# The deepest scratch on a wafer: inferring a slurry's large-particle tail

## 1. Model and data

A fumed silica slurry is modelled as a fine abrasive plus a sparse tail of large agglomerates. The scratches left on a polished and cleaned wafer follow from four premises.

1. The number of agglomerates with diameter above $D_0$ that pass under one wafer is a Poisson variable with mean $M$. Wafers are independent and share the same $M$.
2. The diameters are independent. The probability that one exceeds $D$ is $(D/D_0)^{-m}$ for every $D\ge D_0$, with $m>0$. A small $m$ means a shallow tail.
3. Each agglomerate independently leaves one scratch with probability $p$, whatever its size, and otherwise leaves none.
4. A scratch has depth $d=\kappa D$. The fine abrasive leaves no scratch deeper than $d_0=\kappa D_0$.

The assumed values $\kappa$ = 0.02 and $D_0$ = 500 nm give $d_0$ = 10 nm. All results below belong to this model slurry.

The following data are made for the exercise. On each of $n$ = 400 wafers, the depth $d_{\max}$ of the deepest scratch is compared with three thresholds, each twice the one before. A wafer *passes* at depth $d$ if it has no scratch deeper than $d$. Until Section 7, depths are taken to be read without error.

| $i$ | Threshold $d_i$ (nm) | Wafers passing, $k_i$ |
|---|---|---|
| 1 | 20 | 92 |
| 2 | 40 | 231 |
| 3 | 80 | 334 |

The unknowns are the exponent $m$, the mean number $N=pM$ of tail scratches per wafer, and the median of $d_{\max}$, each with its standard error.

## 2. From the tail to the deepest scratch

> **Predict.** Suppose $j$ agglomerates pass under a wafer. What is the probability that the wafer passes at depth $d$? What remains after averaging over $j$?

For $d\ge d_0$, one agglomerate makes a scratch deeper than $d$ with probability $q=p\,(d/d_0)^{-m}$. The expected number of such scratches per wafer is therefore

$$\lambda(d)=Mq=N\left(\frac{d}{d_0}\right)^{-m}.$$

With $j$ independent agglomerates, the wafer passes with probability $(1-q)^j$. Weighting by the Poisson probabilities gives an exponential series:

$$\sum_{j=0}^{\infty}e^{-M}\frac{M^j}{j!}(1-q)^j=e^{-M}e^{M(1-q)}=e^{-Mq}.$$

The pass probability is thus the Fréchet law

$$F(d)=P(d_{\max}\le d)=\exp\left[-N\left(\frac{d}{d_0}\right)^{-m}\right],\qquad d\ge d_0. \tag{1}$$

At the lower end, $F(d_0)=e^{-N}$ is the probability that a wafer carries no tail scratch. Above $d_0$ the function is continuous, so $P(d_{\max}<d)$ has the same value.

> **Predict.** How many scratches deeper than the median of $d_{\max}$ does a wafer carry on average: more than one, or fewer?

Fewer: $F=1/2$ requires $\lambda=\ln 2$. Solving for the depth gives

$$d_{\mathrm{med}}=d_0\left(\frac{N}{\ln 2}\right)^{1/m},\qquad N>\ln 2. \tag{2}$$

The condition places the root above $d_0$, where (1) holds. If $N\le\ln 2$, at least half of the wafers carry no tail scratch, and the median is not above $d_0$.

## 3. Inverting the counts

> **Predict.** Which function of $F$ is a straight line in $\ln d$? How many thresholds are needed to fix that line?

One logarithm recovers $\lambda=-\ln F$, and a second one straightens the power law:

$$y(d)\equiv\ln(-\ln F)=\ln N-m\ln\frac{d}{d_0}. \tag{3}$$

A hat marks an estimate. The observed fractions $\hat F_i=k_i/n$ give these values.

| $i$ | $\hat F_i$ | $\hat\lambda_i$ | $\hat y_i$ |
|---|---|---|---|
| 1 | 0.2300 | 1.4697 | 0.385 |
| 2 | 0.5775 | 0.5490 | -0.600 |
| 3 | 0.8350 | 0.1803 | -1.713 |

Two points fix the line. We use the outer thresholds and keep the middle one for a test. With $L=\ln(d_3/d_1)$,

$$\hat m=\frac{\hat y_1-\hat y_3}{L},\qquad \hat N=\hat\lambda_1\left(\frac{d_1}{d_0}\right)^{\hat m}. \tag{4}$$

The results are $\hat m$ = 1.51 and $\hat N$ = 4.20. Since $\hat N>\ln 2$, equation (2) applies and gives a median of 32.9 nm.

> **Predict.** Could more thresholds determine $d_0$ as well, or separate $p$ from $M$?

Not if they lie above $d_0$. There, (1) depends on these three quantities through the single combination $pM d_0^{\,m}$. Another choice of $d_0$ below $d_1$ changes $\hat N$ but leaves $\hat m$ and the fitted curve unchanged. A value of $N$ must therefore be quoted with its reference depth.

## 4. Sampling error of the exponent

> **Predict.** Are the errors in $k_1$ and $k_3$ independent? If they are correlated, does that raise or lower the error of $\hat m$?

Let $I_i$ be 1 if a given wafer passes at $d_i$ and 0 otherwise, so that its mean is $F_i=F(d_i)$. For $d_i\le d_j$, a wafer that passes at $d_i$ also passes at $d_j$. Hence $I_iI_j=I_i$, and the covariance of the two indicators is $F_i-F_iF_j$. Averaging over $n$ independent wafers gives

$$\operatorname{Cov}(\hat F_i,\hat F_j)=\frac{F_i(1-F_j)}{n},\qquad d_i\le d_j.$$

From here on, errors are propagated to first order in the fluctuations, on the premise that $k_i$ and $n-k_i$ are both much larger than 1. The coefficients are evaluated at the estimates. Differentiating $y=\ln(-\ln F)$ gives

$$\delta y_i=-\frac{\delta F_i}{F_i\lambda_i}.$$

Using $(1-F_j)/F_j=e^{\lambda_j}-1$, the covariances of the $\hat y_i$ become

$$V_{ij}=\frac{F_i(1-F_j)}{n\,F_i\lambda_i\,F_j\lambda_j}=\frac{e^{\lambda_j}-1}{n\,\lambda_i\lambda_j},\qquad d_i\le d_j. \tag{5}$$

For the outer thresholds, $V_{11}$ = 0.00387, $V_{33}$ = 0.0152 and $V_{13}$ = 0.00186. By (4), $\delta m=(\delta y_1-\delta y_3)/L$, so

$$\sigma_m^2=\frac{V_{11}-2V_{13}+V_{33}}{L^2}. \tag{6}$$

This gives $\sigma_m$ = 0.089. The positive covariance lowers the error, because a shift common to both points leaves the slope unchanged. Dropping $V_{13}$ would give the larger value 0.100. The largest term is $V_{33}$, which rests on the 66 wafers that fail at the deepest threshold.

## 5. Testing the power law

> **Predict.** The thresholds are equally spaced in $\ln d$. Which combination of the three $y_i$ vanishes whatever $m$ and $N$ are?

The second difference of a straight line is zero, so the model predicts zero for $C=y_1-2y_2+y_3$. The variance of its estimate is

$$\sigma_C^2=V_{11}+4V_{22}+V_{33}-4V_{12}-4V_{23}+2V_{13}.$$

The data give $\hat C$ = -0.129, and (5) gives $\sigma_C$ = 0.134. The departure from zero is less than one standard error, so the middle count is consistent with the power law. This test covers depths from $d_1$ to $d_3$. Outside that interval the results rest on premise 2.

## 6. Errors of the scratch count and the medians

> **Predict.** A lot contains $W$ = 25 wafers. By what factor does the median of the deepest scratch in the lot exceed the single-wafer median? Which of the two has the larger relative error?

A lot passes when all its wafers pass, which has probability $F^W=e^{-W\lambda}$. This is (1) with $N$ replaced by $WN$. By (2), the median grows by the factor $W^{1/m}$, here 8.39.

For the errors, label a depth by its position $t=\ln(d/d_1)/L$, so that $t=0$ at $d_1$ and $t=1$ at $d_3$. The fitted line is $\hat y=(1-t)\hat y_1+t\hat y_3$, and its variance at fixed $t$ is

$$S^2(t)=(1-t)^2V_{11}+2t(1-t)V_{13}+t^2V_{33}. \tag{7}$$

By (3), $\ln N$ is the height of the line at $d_0$. Its standard error is therefore $S(t_0)$, with $t_0=\ln(d_0/d_1)/L$.

A median is the depth at which the line crosses a fixed height: $\ln(\ln 2)$ for a wafer and $\ln[(\ln 2)/W]$ for a lot. Raising the line locally by $\delta y$ moves the crossing so that $\delta y-m\,\delta\ln d=0$. Thus

$$\sigma_{\ln N}=S(t_0),\qquad \sigma_{\ln d_{\mathrm{med}}}=\frac{S(t_{\mathrm{med}})}{m}, \tag{8}$$

where $t_{\mathrm{med}}$ is the position of the median concerned. To first order, the standard error of a logarithm is the relative standard error of the quantity.

| Quantity | Estimate | $t$ | Relative standard error |
|---|---|---|---|
| $N$ | 4.20 | -0.50 | 9.9 % |
| Wafer median | 32.9 nm | 0.36 | 4.4 % |
| Lot median | 276 nm | 1.89 | 15.0 % |

The wafer median lies between the thresholds and has the smallest relative error of the three. The lot median lies beyond $d_3$, where the weight $t^2$ on $V_{33}$ exceeds 1, and it has the largest.

How well do the counts fix the tail away from the thresholds? The plot shows the three $\hat\lambda_i$ and the fitted $\lambda(d)$, with $\hat m$ = 1.51 and $\hat N$ = 4.20, between the limits $\lambda e^{\pm S}$ that (7) gives for one standard error with $n$ = 400 wafers. The band is narrow at the wafer median, 32.9 nm, and widens steadily as the line is extended beyond $d_3$ to the lot median, 276 nm.

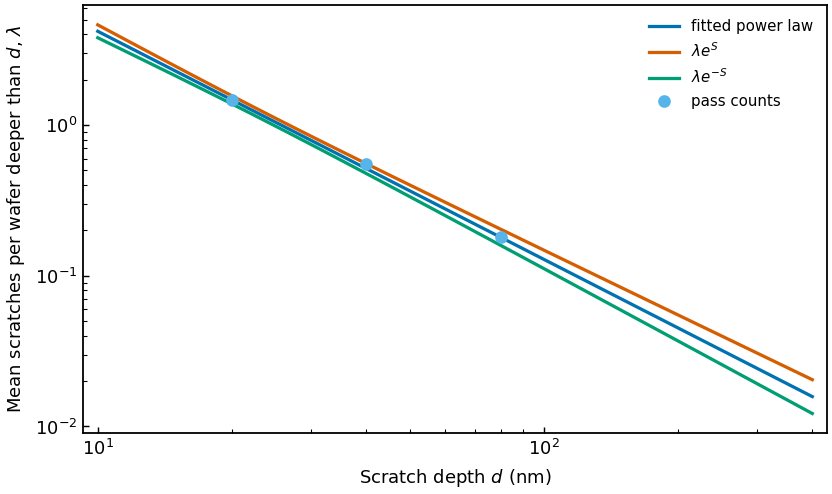

## 7. Errors in the depth readings

Now let the gauge report $c\,e^{\varepsilon}d$ for a scratch of true depth $d$. The calibration factor $c$ is common to all readings. The scatter $\varepsilon$ is uniform on $[-a,a]$ and is drawn independently for each scratch.

> **Predict.** Which estimate do these errors bias, $\hat m$ or $\hat N$? Does symmetric scatter average out?

A reading exceeds a threshold $x$ when the true depth exceeds $xe^{-\varepsilon}/c$. If $x\ge c\,d_0e^{a}$, that depth is at least $d_0$ for every $\varepsilon$, and the power law applies throughout the average:

$$\lambda_{\mathrm{read}}(x)=\frac{1}{2a}\int_{-a}^{a}N\left(\frac{xe^{-\varepsilon}}{c\,d_0}\right)^{-m}d\varepsilon=B\,\lambda(x),$$

$$B=c^{\,m}\,\frac{\sinh(ma)}{ma}. \tag{9}$$

The agglomerates still contribute independently, so the readings obey (1) with $N$ replaced by $BN$. The line (3) shifts by $\ln B$ and keeps its slope. The exponent is unaffected, $\hat N$ estimates $BN$, and the fitted medians are multiplied by $B^{1/m}$. The test of Section 5 cannot detect the shift, because a constant cancels in $C$.

Symmetric scatter does not average out, since $\sinh(ma)>ma$ for $a>0$. For $c=1$ and an assumed $a$ = 0.2, the condition requires thresholds of at least 12.2 nm, which all three meet. The scatter then inflates $\hat N$ by 1.5 %, less than its sampling error.

To isolate the calibration, set $a=0$ and let $\ln c$ have mean zero and an assumed standard error $\sigma_c$ = 0.05, independent of the counts. By (9), it shifts $\ln\hat N$ by $m\ln c$ and the logarithm of a median by $\ln c$. The variances add:

$$\sigma_{\ln N}^2=S^2(t_0)+m^2\sigma_c^2,\qquad \sigma_{\ln d_{\mathrm{med}}}^2=\frac{S^2(t_{\mathrm{med}})}{m^2}+\sigma_c^2.$$

With both sources of error included, the inferred values are:

- $m$ = 1.51 ± 0.09;
- $N$ = 4.20 ± 0.52 scratches per wafer deeper than 10 nm;
- wafer median $d_{\mathrm{med}}$ = 32.9 ± 2.2 nm.

The sampling variances fall as $1/n$, while $\sigma_c$ stays fixed. For the wafer median, the two contributions are equal at about 308 wafers, and calibration dominates beyond that.

## 8. Consequences of the shallow tail

> **Predict.** Does $d_{\max}$ have a finite variance in the fitted model? How far must $N$ fall to halve the wafer median?

For $r>0$, the moment of order $r$ is

$$\langle d_{\max}^{\,r}\rangle=\int_0^\infty r\,x^{r-1}\,[1-F(x)]\,dx.$$

At large $x$, $\lambda$ tends to zero and $(1-e^{-\lambda})/\lambda$ tends to 1. The integrand then behaves as $x^{r-1-m}$, so the moment is finite for $r<m$ and infinite for $r\ge m$.

The estimate $\hat m$ lies 5.7 standard errors above 1 and 5.4 below 2. The fitted model therefore has a finite mean depth and an infinite variance. An average of the deepest scratches over $n$ wafers has no finite standard error, whereas each pass fraction has a variance of at most $1/(4n)$.

By (2), halving the median requires dividing $N$ by $2^m$, here 2.85. This leaves $N$ = 1.47, still above $\ln 2$, so (2) remains valid. At fixed $p$, $\kappa$, $D_0$ and $m$, the supply $M$ of large agglomerates must fall by 65 %.